## Avalanche in a partly depleted GaN drift layer

**Lecturer:** First the model. A plane p⁺n junction lies at $x=0$, and an n⁺ contact at $x=W$. The field $E$ points along the c axis and counts as positive towards the junction. In the compensated layer, the net donor density is $N=N_D-N_A$, with

- $N_D=$ 2 × 10¹⁶ cm⁻³ and $N_A=$ 1.5 × 10¹⁶ cm⁻³, all ionised;
- $W=$ 40 µm;
- relative permittivity 10.4 parallel to c (300 K, compiled value, Ioffe Institute).

Both carriers have the ionisation coefficient $\alpha=\beta=CE^n$ for $E\ge 0$, set by the local field. We assume $n=$ 7 and $\alpha=$ 10⁴ cm⁻¹ at a reference field $E_r=$ 3 × 10⁶ V/cm, so $C=\alpha(E_r)/E_r^n$. The voltages below are therefore the model's. $V_B$ is the total potential drop across the layer; the p⁺ and n⁺ sides and any neutral part of the layer carry no drop.

### Wrong attempt

**Student:** This is the attempt you marked wrong. I write $G=qN/\varepsilon$ and take

$$E(x)=E_m-Gx,\qquad 0\le x\le W .$$

A pair created anywhere sends its electron one way and its hole the other. Together they cross the whole layer and create $\int_0^W\alpha\,dx$ new pairs on average. Avalanche sustains itself when this equals 1:

$$E_m^{n+1}-(E_m-GW)^{n+1}=\frac{(n+1)G}{C},\qquad V_B=E_mW-\frac{GW^2}{2}.$$

My root is $E_m=$ 2.50 × 10⁶ V/cm, which gives $V_B=$ 3038 V. The integrals are right. What is wrong with it?

### The symptom

**Lecturer:** Evaluate your field at the contact.

**Student:** $E_m-GW=$ −9.80 × 10⁵ V/cm. It's negative. So what? Fields may change sign.

**Lecturer:** With your odd $n$, $CE^n$ is then negative too, so your integral counts pairs that are "uncreated" near the contact. Now try a layer of 35 µm.

**Student:** I get 3419 V. The thinner layer withstands more voltage?

**Lecturer:** According to your formula, yes. Yet in both layers your field reaches zero before the contact.

### The faulty line

**Student:** Poisson's equation gives a straight line for constant charge. I won't give that up.

**Lecturer:** Keep the equation and question the charge. The faulty line is $E(x)=E_m-Gx$ *up to $x=W$*. It presumes that electrons are absent everywhere. A negative field would drive electrons from the n⁺ contact into the layer, where they neutralise the net donor charge. In the depletion approximation, the charge density is $qN$ up to the point where the field vanishes, and zero beyond it:

$$E(x)=\begin{cases}E_m-Gx, & x\le w\\ 0, & x>w\end{cases}\qquad w=\min\!\left(W,\frac{E_m}{G}\right).$$

**Student:** Couldn't I keep my line and put $|E|^n$ into $\alpha$?

**Lecturer:** That removes the negative pair creation, but not the false voltage. Your expression equals

$$V_B=\frac{E_m^2-(E_m-GW)^2}{2G},$$

so the reversed stretch still subtracts from the drop.

### The mended derivation

**Lecturer:** Integrate over the depleted part:

$$1=\int_0^w C(E_m-Gx)^n\,dx=\frac{C}{(n+1)G}\left[E_m^{n+1}-(E_m-Gw)^{n+1}\right].$$

Define

$$E_0=\left[\frac{(n+1)G}{C}\right]^{1/(n+1)} .$$

**Punch-through, $GW\le E_0$.** Here $w=W$, and your two formulas hold with $E_m\ge GW$.

**Partial depletion, $GW>E_0$.** Here $w=E_m/G<W$, the second power vanishes, and

$$E_m=E_0,\qquad V_B=\frac{E_0^2}{2G}=\frac{\varepsilon E_0^2}{2qN}.$$

**Student:** Why does $E_0$ decide between them?

**Lecturer:** For $E_m\ge GW$, the left side of your condition has the derivative $(n+1)[E_m^n-(E_m-GW)^n]>0$. It rises from $(GW)^{n+1}$ at $E_m=GW$. It can therefore meet $E_0^{n+1}$ in that range only if $GW\le E_0$.

**Student:** So my formula survives for a thin layer?

**Lecturer:** Yes. At 10 µm, $GW=$ 8.70 × 10⁵ V/cm lies below $E_0=$ 2.50 × 10⁶ V/cm. Your formula gives 2075 V, with a positive field at the contact.

### The size of the error

**Student:** And for my 40 µm layer?

**Lecturer:** Depletion stops at $w=$ 28.7 µm.

| | Wrong | Mended |
|---|---:|---:|
| $E_m$ (V/cm) | 2.4994 × 10⁶ | 2.4992 × 10⁶ |
| $V_B$ (V) | 3038 | 3590 |

**Student:** My peak field is too high by just 0.0070 %!

**Lecturer:** But your voltage is too low by 552 V, or 15.4 %. The mended voltage no longer contains $W$, so the 35 µm layer also breaks down at 3590 V.

At what thickness does your formula begin to fail? The plot shows $V_B$ against $W$ from both calculations, with $N=$ 5.00 × 10¹⁵ cm⁻³, the permittivity and the ionisation parameters held fixed. The curves coincide up to $W=E_0/G=$ 28.7 µm; beyond it the mended voltage stays constant, while yours falls.

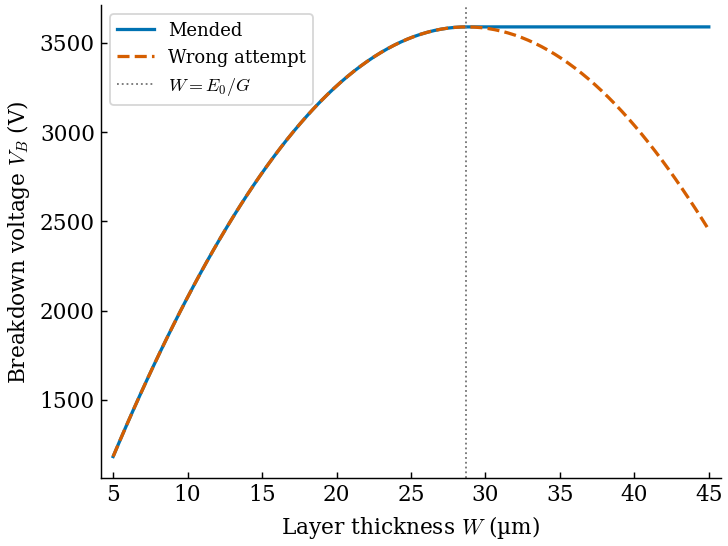

